# Appendix: The charge of the pseudo-hydrogen that passivates the back of a slab

## A.1 Setting, conventions and result

The host is a tetrahedral semiconductor AB in which each atom has four neighbours, all of the other species. A neutral atom of species X (X = A or B) consists of an ion core of charge $+m_Xe$ and $m_X$ valence electrons, where $e>0$ is the elementary charge. The valences obey

$$m_A+m_B=8. \tag{A1}$$

Filled d shells are counted with the core, so GaN has $m_A=3$ for Ga and $m_B=5$ for N. An elemental semiconductor is the case $m_A=m_B=4$, with A and B labelling its two sublattices. Each spatial orbital holds two electrons of opposite spin.

Each bond severed in cutting out a slab is closed by a pseudo-hydrogen, called a *cap* below. A cap is a point nucleus of charge $Z_Xe$ that brings $\nu_X$ electrons with it. The index names the atom that stays in the slab and carries the cap. Both $Z_X$ and $\nu_X$ are real numbers, and the cap is neutral, so $\nu_X=Z_X$. The symbols are kept apart because the first derivation determines $\nu_X$ and the second $Z_X$. A *surplus carrier* is an electron in a state above the gap or a hole in a state below it.

For wurtzite GaN the $z$ axis points from Ga to N along the bond parallel to the $c$ axis. The slab consists of $n$ bilayers. Each bilayer is an N plane with a Ga plane above it, joined by three oblique bonds per primitive surface cell. One axial bond per cell joins each Ga atom to the N atom of the next bilayer. The slab is cut through axial bonds, so its front face (outward normal along $+z$) ends in Ga and its back face (outward normal along $-z$) ends in N, each with one cut bond per cell. The cell area is $S=\sqrt3\,a^2/2$, where $a$ is the in-plane lattice constant. The numerical examples refer to a model crystal with an assumed $a$ of 0.32 nm.

The result to be derived is that a bond cut at an atom with $m$ valence electrons is closed without surplus carriers by a cap with

$$Z=\nu=\frac{8-m}{4}. \tag{A2}$$

On the N-terminated back face of the GaN slab this is $3/4$.

## A.2 First derivation: counting states and electrons

### The bond network

Consider any fragment of the crystal, either a finite cluster or one cell of a periodic slab, with a cap on every cut bond. Let it contain $N_A$ and $N_B$ host atoms, $b$ intact A–B bonds, and $D_A$ and $D_B$ caps on A and B atoms. Each atom has four bond ends, and each intact bond has one end on either species. Hence

$$4N_A=b+D_A,\qquad 4N_B=b+D_B. \tag{A3}$$

The number of bonds, including those to caps, is $M=b+D_A+D_B$.

### The number of states below the gap

Take an orthonormal basis of four $sp^3$ hybrids on each host atom and one $s$ orbital on each cap. By (A3) the basis has $4(N_A+N_B)+D_A+D_B=2M$ members, and each belongs to one bond. Write the one-electron Hamiltonian as $H=H_0+H_1$.

The part $H_0$ contains the orbital energies and the coupling $-V$ between the two orbitals of a bond. It splits into $M$ blocks of size $2\times2$. A block with orbital energies $w_1$ and $w_2$ has the bonding and antibonding levels

$$w_\mp=\frac{w_1+w_2}{2}\mp\sqrt{\left(\frac{w_1-w_2}{2}\right)^2+V^2}. \tag{A4}$$

The parameters depend on the kind of bond and not on its position in the fragment. In a periodic slab the coupling acquires a Bloch phase, which leaves (A4) unchanged. Let $w_-^{\max}$ be the highest bonding level and $w_+^{\min}$ the lowest antibonding level over all kinds of bond, host and cap alike.

The part $H_1$ couples any two different hybrids on the same atom by $-V_1$, with $V_1\ge0$. Its $4\times4$ block on a host atom has the eigenvalue $-3V_1$ for the symmetric combination of the hybrids, and $+V_1$ for the three combinations orthogonal to it. It vanishes on the caps. The spectrum of $H_1$ therefore lies between $-3V_1$ and $+V_1$.

By Weyl's inequality for Hermitian matrices, adding $H_1$ shifts each eigenvalue of $H_0$, taken in ascending order, by an amount within these same limits. We take as a premise that

$$w_+^{\min}-w_-^{\max}>4V_1. \tag{A5}$$

The ordered eigenvalues $\lambda_1\le\dots\le\lambda_{2M}$ of $H$ then satisfy

$$\lambda_M\le w_-^{\max}+V_1<w_+^{\min}-3V_1\le\lambda_{M+1}. \tag{A6}$$

These bounds depend neither on the fragment nor on the wave vector. Every capped fragment thus has a gap with $M$ states below it, or $M$ bands in the periodic case. It is free of surplus carriers when it holds $2M$ electrons.

As an example, assume hybrid energies of +2 eV on A and −2 eV on B, a cap level at zero, $V$ = 5 eV for all bonds and $V_1$ = 1 eV. Equation (A6) then guarantees a gap of at least 4.20 eV. A capped slab of three bilayers has 13 bonds and 26 orbitals per cell. Diagonalising this model at zero in-plane wave vector gives a separation of 6.51 eV between the 13th and 14th levels.

### The number of electrons

The host atoms and caps supply $m_AN_A+m_BN_B+\nu_AD_A+\nu_BD_B$ electrons. Call the excess of this number over $2M$ the surplus $\Delta$; positive values mean electrons above the gap and negative values mean holes. Eliminating $N_A$ and $N_B$ with (A3) gives

$$\Delta=b\left(\frac{m_A+m_B}{4}-2\right)+D_A\left(\frac{m_A}{4}+\nu_A-2\right)+D_B\left(\frac{m_B}{4}+\nu_B-2\right). \tag{A7}$$

Each atom enters this sum with $m/4$ electrons for each of its bonds. That share follows from the fourfold coordination in (A3) and requires no partition of the electron density. The first bracket vanishes by (A1), which leaves

$$\Delta=D_A\left(\nu_A-\frac{8-m_A}{4}\right)+D_B\left(\nu_B-\frac{8-m_B}{4}\right). \tag{A8}$$

We now require the caps to be transferable: one value of $\nu_A$ and one of $\nu_B$ must give $\Delta=0$ for every fragment. A single B atom with four caps has $D_A=0$ and $D_B=4$, so it forces $m_B+4\nu_B=8$. A single A atom likewise forces $m_A+4\nu_A=8$. Thus

$$\nu_X=\frac{8-m_X}{4} \tag{A9}$$

is necessary. It is also sufficient, since it makes both brackets in (A8) vanish for any $D_A$ and $D_B$. Neutrality of the cap gives $Z_X=\nu_X$, which completes the first derivation of (A2).

On the back face of GaN, nitrogen contributes $5/4$ electrons to the cut bond and the cap adds $3/4$. By (A1), the cap supplies the share that the removed Ga atom contributed. If the front face is capped according to (A9) but the back face carries ordinary hydrogen, $\nu_B=1$, then (A8) leaves $1/4$ electron per cell above the gap. In the model crystal this is a sheet density $1/(4S)$ of 2.82 × 10¹⁴ cm⁻².

## A.3 Second derivation: the electric field inside the slab

### Reduction to charged sheets

This route uses Gauss's law and the positions of the charges. Its premise is that the valence electrons of the slab without carriers occupy exponentially localised orbitals, one doubly occupied orbital for each bond, including the bonds to the caps. The nuclear charge $Z_B$ of the back cap is the unknown.

Let $Q(z)$ be the charge per surface cell below the height $z$, and $\mathcal E(z)$ the planar average of the $z$ component of the electric field. With zero field in the vacuum behind the slab, Gauss's law reads

$$\varepsilon_0S\,\mathcal E(z)=Q(z). \tag{A10}$$

In the interior the planar-averaged charge density repeats with the bilayer spacing $h=c/2$. We need the mean $\bar{\mathcal E}$ of the field over one such period.

For this purpose each electron pair may be replaced by a sheet of charge $-2e$ at its centre. The replacement changes $Q(z)$ by a function $g(z)$ that vanishes far from the pair on both sides, because the total charge is unchanged. Integration by parts gives $\int g\,dz=-\int z\,g'\,dz$, and this is zero because the first moment is unchanged too. The mean over one period of the repeated function $\sum_j g(z-jh)$ equals $h^{-1}\int g\,dz$, so it vanishes.

### The repeating unit

Put a B plane at $z=0$ and the A plane of the same bilayer at $z=s$. The axial bond has length $d$, so $h=s+d$. Let the pair centres lie at fractions $f_o$ and $f_a$ of the oblique and axial bonds, both measured from the B atom and both between 0 and 1. One repeating unit then consists of four sheets:

| Sheet | Charge per cell $q_i$ | Height $z_i$ |
|---|---|---|
| B core | $m_Be$ | $0$ |
| Three oblique pairs | $-6e$ | $f_os$ |
| A core | $(8-m_B)e$ | $s$ |
| Axial pair | $-2e$ | $h-f_ad$ |

The unit is neutral, and its dipole moment is

$$p=\sum_iq_iz_i=e\left[(8-m_B)s-6f_os-2h+2f_ad\right]. \tag{A11}$$

The slab is made of $n$ such units and two remainders. Behind the first unit lie the back cap nucleus and the pair that binds it, with total charge $e(Z_B-2)$. Beyond the last unit lies the front cap nucleus, of charge $eZ_A$, whose bond pair is the axial pair of that unit.

At a height within an interior unit, the complete units below contribute nothing to $Q(z)$. Sheet $i$ of the unit itself contributes $q_i$ over a length $h-z_i$ of the period. Averaging (A10) and using $\sum_iq_i=0$ gives

$$\varepsilon_0S\,\bar{\mathcal E}=e(Z_B-2)+\frac1h\sum_iq_i(h-z_i)=e(Z_B-2)-\frac ph. \tag{A12}$$

Displacing cores or pair centres near the back face leaves the charge below an interior point unchanged. Equation (A12) is therefore independent of the length and polarity of the bond to the cap.

### The condition for no carriers

Let the interior respond linearly to the field, with relative permittivity $\varepsilon_r$ along $z$. Then $p=p_0+\varepsilon_0(\varepsilon_r-1)Sh\,\bar{\mathcal E}$, where $p_0$ is (A11) evaluated with the positions at zero mean field. From here on $s$, $d$, $f_o$ and $f_a$ denote those positions. Substitution in (A12) yields

$$\bar{\mathcal E}=\frac{e\,(Z_B-Z_0)}{\varepsilon_0\varepsilon_rS},\qquad Z_0=2+\frac{p_0}{eh}=\frac{(8-m_B)s+2f_ad-6f_os}{h}. \tag{A13}$$

We take the local band edges to follow the mean electrostatic potential. Across a thickness $L$ they then shift by $e|\bar{\mathcal E}|L$. This shift equals the band gap $E_g$ at

$$L_c=\frac{\varepsilon_0\varepsilon_rS\,E_g}{e^2\,|Z_B-Z_0|}. \tag{A14}$$

In a thicker slab the valence edge at one face lies above the conduction edge at the other. Confining an electron and a hole to layers of fixed thickness at opposite faces costs an energy that does not grow with $L$, whereas the shift grows in proportion to $L$. In a sufficiently thick slab the state with all bonds filled is therefore not the ground state, and electrons and holes appear. A slab that stays free of carriers at every thickness must therefore have $Z_B=Z_0$.

Now let the four bonds of an atom be equivalent and form a regular tetrahedron. The four bond vectors sum to zero, and the $z$ component of that sum gives $d=3s$, so $h=4s$. Equivalence gives $f_a=f_o$. The terms $2f_ad$ and $6f_os$ in (A13) cancel, whatever the polarity of the host bonds, and

$$Z_B=Z_0=(8-m_B)\,\frac sh=\frac{8-m_B}{4}. \tag{A15}$$

In this geometry $-p_0/h=m_Be/4$ is the bound charge per cell that the interior presents to the back face. For GaN it is $+5e/4$, and together with the cap nucleus, $+3e/4$, it cancels the $-2e$ of the cap's bond pair.

The total charge of the slab per cell is $e(Z_A+Z_B-2)$. The field vanishes in the front vacuum as well when this charge is zero, so

$$Z_A=2-Z_B=\frac{m_B}{4}=\frac{8-m_A}{4}, \tag{A16}$$

which is $5/4$ on Ga. The $4n+1$ pairs of a cell contain $8n+2$ electrons, of which the host atoms supply $8n$. Neutral caps supply $Z_A+Z_B=2$, the remaining number. This completes the second derivation of (A2).

## A.4 What each route assumes

### Shared premises

Both routes assume fourfold coordination with bonds between unlike species, the valence sum (A1), doubly occupied orbitals, and one neutral cap on each cut bond. They use the neutrality of the cap in opposite directions: the first passes from electron number to nuclear charge, the second from nuclear charge to electron number.

### Premises of the counting route

1. The states are described by four hybrids per host atom and one orbital per cap, with parameters that do not vary with position in the fragment.
2. The splitting between bonding and antibonding levels satisfies (A5), for the bonds to the caps as well as for the host bonds.
3. The electron number of a cap depends on the species that carries it and is the same in every fragment.

No coordinates enter, so (A9) holds for any face, edge or cluster that meets these premises.

The third premise is needed to separate $\nu_A$ from $\nu_B$. A slab cut through axial bonds has $D_A=D_B=1$, and (A8) reduces to $\Delta=\nu_A+\nu_B-2$. Counting for this slab alone fixes the sum of the two electron numbers, and ordinary hydrogen on both faces satisfies that condition.

### Premises of the electrostatic route

1. Each bond holds one localised electron pair. The counting route derives the number of occupied states from its Hamiltonian, whereas here that number is assumed.
2. The slab has a periodic interior that responds linearly, with band edges that follow the mean potential, and the field in the vacuum is zero.
3. The slab is to remain free of carriers at every thickness.
4. The four bonds of an interior atom are equivalent and form a regular tetrahedron.

Transferability is not assumed, and the charge is fixed for each face separately. For GaN this route excludes ordinary hydrogen on both faces, for which $Z_B-Z_0=1/4$. To evaluate this case, give the model crystal the compiled band gap of GaN, 3.44 eV (Wing 2021), and its compiled static dielectric constant parallel to $c$, 10.4 (Ioffe Institute). Equations (A13) and (A14) give the model a field of 4.90 V/nm and a thickness $L_c$ of 0.701 nm. With the spacing $h=\sqrt{2/3}\,a$ of regular tetrahedra, that is 2.7 bilayers.

### The effect of inequivalent bonds

Dropping the fourth electrostatic premise separates the two routes. Write $d=uc$, so that $d/h=2u$ and $s/h=1-2u$, with $u=3/8$ for regular tetrahedra. Equation (A13) becomes

$$Z_0=\frac{8-m_B}{4}+\frac32\,(f_a-f_o)-2\left(u-\frac38\right)\left(8-m_B-2f_a-6f_o\right). \tag{A17}$$

The last two terms equal $S/e$ times the change in the interior polarisation $p_0/(Sh)$ from its value for equivalent bonds that form a regular tetrahedron. They contain no property of the cap. The counting result (A9) is unaffected by the distortion as long as (A5) holds.

For an assumed $u$ of 0.38 and an assumed common value of 0.3 for $f_a$ and $f_o$, the model has $Z_0$ = 0.744. A cap with $Z_B=3/4$ then fills the back-face bonds. With the interior held at its zero-field positions, it leaves a bound charge $e(Z_B-Z_0)$ of 0.0060 $e$ per cell. By (A14), the band-edge shift across the model slab reaches $E_g$ at a thickness of 29 nm. For equivalent bonds ($f_a=f_o$) that form a regular tetrahedron ($u=3/8$), the last two terms of (A17) vanish, and the single value $(8-m)/4$ both fills the bonding states and removes the interior field.

The excess $Z_B-3/4$ of the back cap's nuclear charge sets the thickness $L_c$ of (A14), plotted on logarithmic axes for the model crystal with $E_g$ = 3.44 eV and $\varepsilon_r$ = 10.4. For regular tetrahedra with equivalent bonds, $L_c$ is 0.701 nm with ordinary hydrogen and grows without bound, in inverse proportion to the excess, as $Z_B$ approaches $3/4$. For the distorted tetrahedra ($u$ = 0.38, $f_a=f_o$ = 0.3) it is nearly the same with ordinary hydrogen but levels off at 29 nm, because $Z_0$ lies below $3/4$.

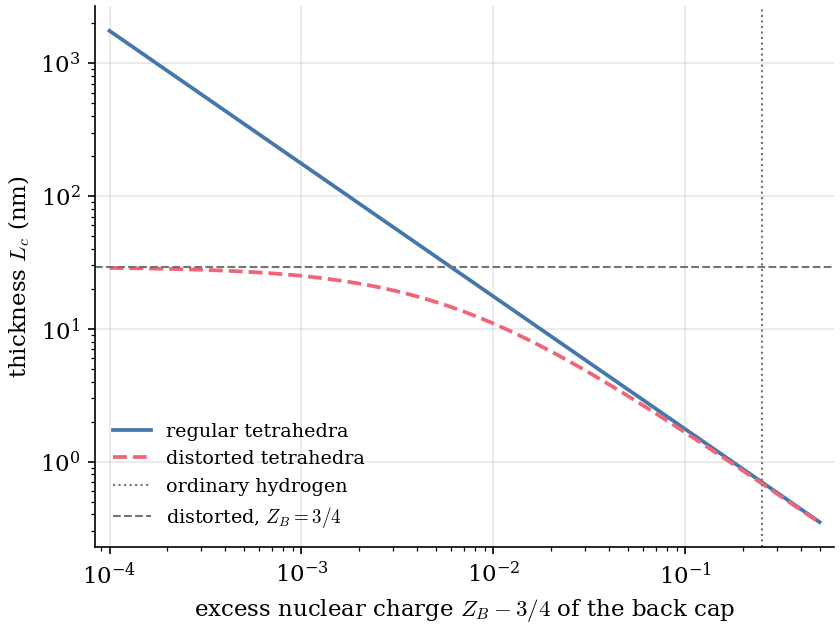

